# Two opposed emission currents: a shot-noise calculation that loses a factor of 2

## Premises and conventions

- Metal contact on n-type silicon, temperature $T$, junction voltage $V$ held fixed. $q>0$ is the elementary charge, $k$ the Boltzmann constant, forward current is positive.
- Electrons cross the barrier in two streams. Semiconductor to metal: $I_F=I_s e^{qV/kT}$. Metal to semiconductor: $I_R=I_s$, independent of $V$.
- Net current:
$$I=I_F-I_R=I_s\left(e^{qV/kT}-1\right).$$
- Zero-bias resistance, from $dI/dV$ at $V=0$:
$$R_0=\frac{kT}{qI_s}.$$
- Crossings in each stream are Poisson events, and the streams are independent. Rates: $\lambda_F=I_F/q$, $\lambda_R=I_R/q$.
- Model pulse: each crossing gives a rectangular terminal pulse of area $+q$ or $-q$ and duration $\tau$.
- $K(u)$ is the autocovariance of the current at lag $u$, so $K(0)$ is its variance. $\operatorname{sinc}x=\sin x/x$.

Two spectral densities describe the same noise:

| Density | Defined for | Variance |
|---|---|---|
| two-sided $G(f)$ | $-\infty<f<\infty$ | $K(0)=\int_{-\infty}^{\infty}G\,df$ |
| one-sided $S_I(f)$ | $f>0$ | $K(0)=\int_{0}^{\infty}S_I\,df$ |

Setting: $I_s$ = 5 µA, $T$ = 300 K, zero bias, ideal filter with gain 1 from 0 to $B$ = 10 kHz. Hence $R_0$ = 5170 Ω, and each stream carries 3.12 × 10¹³ electrons per second.

## Wrong attempt

**This attempt is wrong. Its final formula is too small by a factor of 2.**

**W1.** For Poisson pulses, Campbell's theorem gives the autocovariance as rate times pulse overlap. The pulse sign enters squared, so the two streams add:
$$K(u)=q(I_F+I_R)\,\frac{1}{\tau}\left(1-\frac{|u|}{\tau}\right),\qquad |u|<\tau,$$
and $K(u)=0$ otherwise.

**W2.** The Wiener–Khinchin theorem gives the spectrum:
$$G(f)=\int_{-\infty}^{\infty}K(u)\,e^{-2\pi i f u}\,du=q(I_F+I_R)\operatorname{sinc}^2(\pi f\tau).$$

**W3.** For $\pi f\tau\ll1$ the last factor tends to 1. With $I_F+I_R=I+2I_s$:
$$G(0)=q(I+2I_s).$$

**W4.** The filter passes frequencies from 0 to $B$, so the mean-square noise current is
$$\overline{i_n^2}=G(0)\,B.\qquad\text{(false)}$$

**W5.** The noise per hertz of filter bandwidth is therefore
$$S_I=q(I+2I_s),\qquad S_I(V=0)=2qI_s=\frac{2kT}{R_0}.\qquad\text{(false)}$$

For the setting this gives 1.60 × 10⁻²⁴ A²/Hz, or a false rms current of 127 pA.

## Symptom: a capacitor that is too cold

Connect a capacitor $C$ across the unbiased diode and nothing else. The circuit is in equilibrium at $T$, so equipartition requires
$$\tfrac12 C\,\overline{v^2}=\tfrac12 kT,\qquad \overline{v^2}=\frac{kT}{C}.$$

Compute the same quantity from the noise current. For $|v|\ll kT/q$ the diode acts as $R_0$:
$$C\frac{dv}{dt}+\frac{v}{R_0}=i_n(t).$$

For $\tau\ll R_0C$ the density $S_I$ is flat over the response of the circuit. Integrating over positive frequencies, as a one-sided density demands:
$$\overline{v^2}=S_I\int_0^\infty\frac{R_0^2\,df}{1+(2\pi fR_0C)^2}=\frac{S_IR_0}{4C}.$$

Insert W5:
$$\overline{v^2}=\frac{2kT}{R_0}\,\frac{R_0}{4C}=\frac{kT}{2C}.$$

This is half the equipartition value. The capacitor would sit at an effective temperature of 150 K beside a diode at 300 K. W5 contradicts equilibrium.

Numbers for the model circuit, with assumed $C$ = 1 pF and assumed $\tau$ = 2 ps:

- Required rms voltage $\sqrt{kT/C}$: 0.0644 mV. From W5: 0.0455 mV.
- Thermal voltage $kT/q$: 25.9 mV. The required rms voltage is below one hundredth of it, as the linearisation asks.
- $R_0C$ = 5170 ps, more than a hundred times $\tau$, as the flat spectrum asks.

## Faulty line

W1 to W3 are correct. **W4 is the faulty line.** It takes the two-sided $G$ and integrates it over positive frequencies alone.

The variance exposes this without any thermodynamics. W1 at $u=0$ gives
$$K(0)=\frac{q(I_F+I_R)}{\tau}.$$

The rule used in W4, extended to all positive frequencies, gives
$$\int_0^\infty G\,df=\frac{q(I_F+I_R)}{\pi\tau}\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\frac{q(I_F+I_R)}{2\tau}.$$

The integral over $x$ equals $\pi/2$: an antiderivative is $\operatorname{Si}(2x)-\sin^2x/x$, which runs from 0 to $\pi/2$. Half of the variance is missing. It belongs to $f<0$.

A filter with a real impulse response has a transfer function obeying $H(-f)=H^*(f)$. Its power gain at $-f$ equals that at $f$. A filter said to pass 0 to $B$ thus passes $-B$ to $B$ in the two-sided description.

## Mended derivation

**M1.** Keep W1 to W3:
$$G(0)=q(I_F+I_R)=q(I+2I_s).$$

**M2.** Replace W4 by the integral over both halves of the band:
$$\overline{i_n^2}=\int_{-B}^{B}G\,df=2G(0)B.$$

**M3.** Since $K$ is real and even, $G(-f)=G(f)$. Fold the negative half onto the positive half: $S_I(f)=2G(f)$ for $f>0$. Therefore
$$\boxed{S_I=2q(I_F+I_R)=2q(I+2I_s)}$$
is the one-sided low-frequency density.

**M4.** At $V=0$ the net current vanishes, but the two streams do not:
$$S_I(0\text{ bias})=4qI_s=\frac{4kT}{R_0}.$$

The capacitor now receives
$$\overline{v^2}=\frac{4kT}{R_0}\,\frac{R_0}{4C}=\frac{kT}{C},$$
and the symptom is gone.

**Low-frequency condition.** From $\sin x\ge x-x^3/6$ for $x\ge0$ it follows that $1-\operatorname{sinc}^2x\le x^2/3$ for $0\le x\le1$. With the assumed $\tau$, the relative drop of $S_I$ at $f=B$ is at most 1.3 × 10⁻¹⁵.

### Second route: count electrons

This route needs no pulse shape. Let $N_F$ and $N_R$ be the crossings in a time window $\theta$. The cumulant generating function of $N_F-N_R$ is
$$\lambda_F\theta(e^s-1)+\lambda_R\theta(e^{-s}-1).$$

Its second derivative at $s=0$ is the variance, $(\lambda_F+\lambda_R)\theta$. The window-averaged current $q(N_F-N_R)/\theta$ then has variance
$$\frac{q^2(\lambda_F+\lambda_R)}{\theta}=\frac{q(I_F+I_R)}{\theta}.$$

In frequency language, averaging over $\theta$ multiplies the density by $\operatorname{sinc}^2(\pi f\theta)$. For a flat one-sided density the variance is
$$S_I\int_0^\infty\operatorname{sinc}^2(\pi f\theta)\,df=\frac{S_I}{2\theta}.$$

Equate the two variances: $S_I=2q(I_F+I_R)$, as in M3.

### A true factor of one half under bias

The differential conductance is
$$g=\frac{dI}{dV}=\frac{q(I+I_s)}{kT}.$$

Divide the boxed result by $4kTg$:
$$\frac{S_I}{4kTg}=\frac{I+2I_s}{2(I+I_s)}=\frac{1+e^{-qV/kT}}{2}.$$

The ratio is 1 at zero bias and tends to $1/2$ for $qV\gg kT$. In that forward limit $S_I\to2qI\to2kTg$. This half comes from the streams being unequal, with the one-sided convention kept throughout. The half in W5 comes from the faulty integral and is present at every bias.

The mended curve falls through 1 at zero bias and levels off towards $1/2$ under forward bias, while the curve of the wrong attempt already crosses $1/2$ at zero bias and runs at half the mended height throughout. Both show the ratio $S_I/(4kTg)$ against the junction voltage $V$, with the temperature held at 300 K.

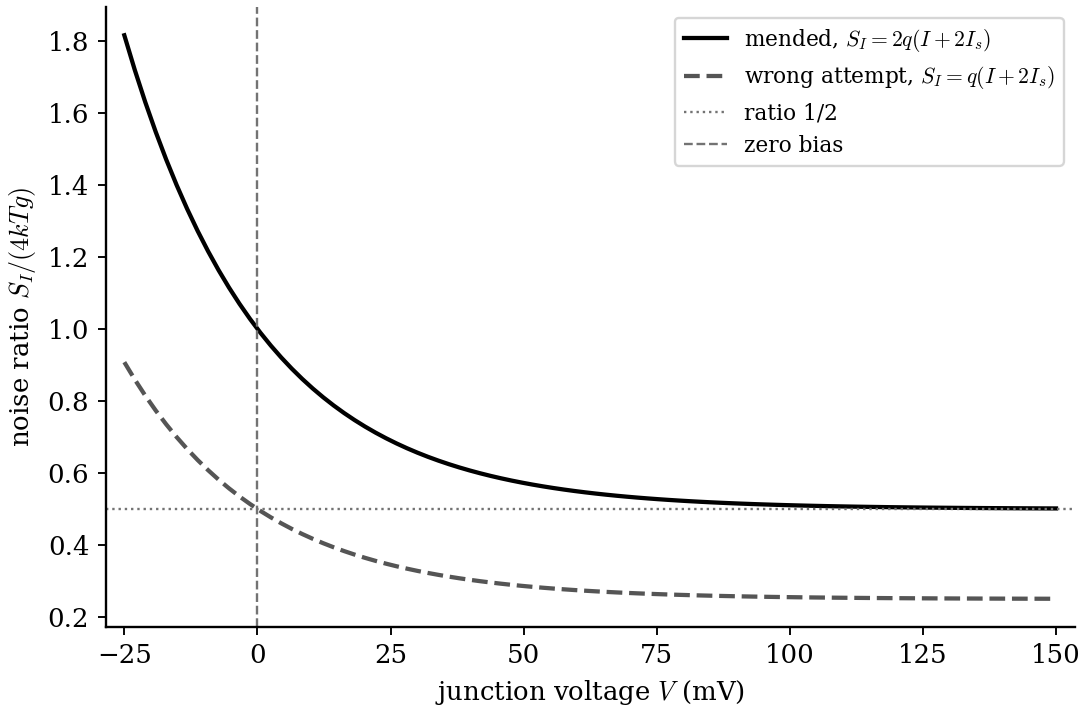

| $V$ (mV) | $I$ (µA) | $S_I$ (A²/Hz) | $S_I/(4kTg)$ |
|---|---|---|---|
| −100 | −4.90 | 1.64 × 10⁻²⁴ | 24.4 |
| 0 | 0 | 3.20 × 10⁻²⁴ | 1 |
| +100 | 234 | 7.83 × 10⁻²³ | 0.510 |

## Size of the error in the detector

**Noise current.** Both results for the same filter at zero bias:

| Quantity | Mended | Wrong attempt |
|---|---|---|
| $S_I$ (A²/Hz) | 3.20 × 10⁻²⁴ | 1.60 × 10⁻²⁴ |
| rms current in $B$ (pA) | 179 | 127 |

The noise power is too low by a factor of 2, or 3.01 dB. The rms current is too low by a factor $\sqrt2$.

**Smallest detectable power.** Apply a small signal $V(t)=a(kT/q)\cos\omega t$ with a period long against $\tau$. To order $a^2$, with the output short-circuited at low frequency:

- mean rectified current: $\Delta I=I_s a^2/4$;
- mean absorbed power: $P=\overline{V^2}/R_0=(kT/q)I_sa^2/2$.

The ratio is the current responsivity:
$$\frac{\Delta I}{P}=\frac{q}{2kT}.$$

Define $P_{\min}$ as the absorbed power at which $\Delta I$ equals the rms noise current in $B$:
$$P_{\min}=\frac{2kT}{q}\sqrt{4qI_sB}.$$

For the ideal junction, without series resistance or junction capacitance, $P_{\min}$ = 9.26 pW. The wrong attempt promises 6.54 pW. At the mended threshold $a$ = 0.0120, which is below one tenth, consistent with the small-signal expansion.

**Reading a noise measurement backwards.** Suppose an analyser reports the one-sided density 3.20 × 10⁻²⁴ A²/Hz at zero bias. The mended formula returns $I_s=S_I/4q$ = 5 µA. The false formula returns $S_I/2q$ = 10 µA, and with it half the true $R_0$.

## Bookkeeping rule

Write the integration range beside each density. For a flat spectrum and a filter passing 0 to $B$:

| Density used | Range used | Mean square at zero bias | Verdict |
|---|---|---|---|
| $G=2qI_s$ | $-B$ to $B$ | $4qI_sB$ | correct |
| $S_I=4qI_s$ | $0$ to $B$ | $4qI_sB$ | correct |
| $G=2qI_s$ | $0$ to $B$ | $2qI_sB$ | half the true value |
| $S_I=4qI_s$ | $-B$ to $B$ | $8qI_sB$ | twice the true value |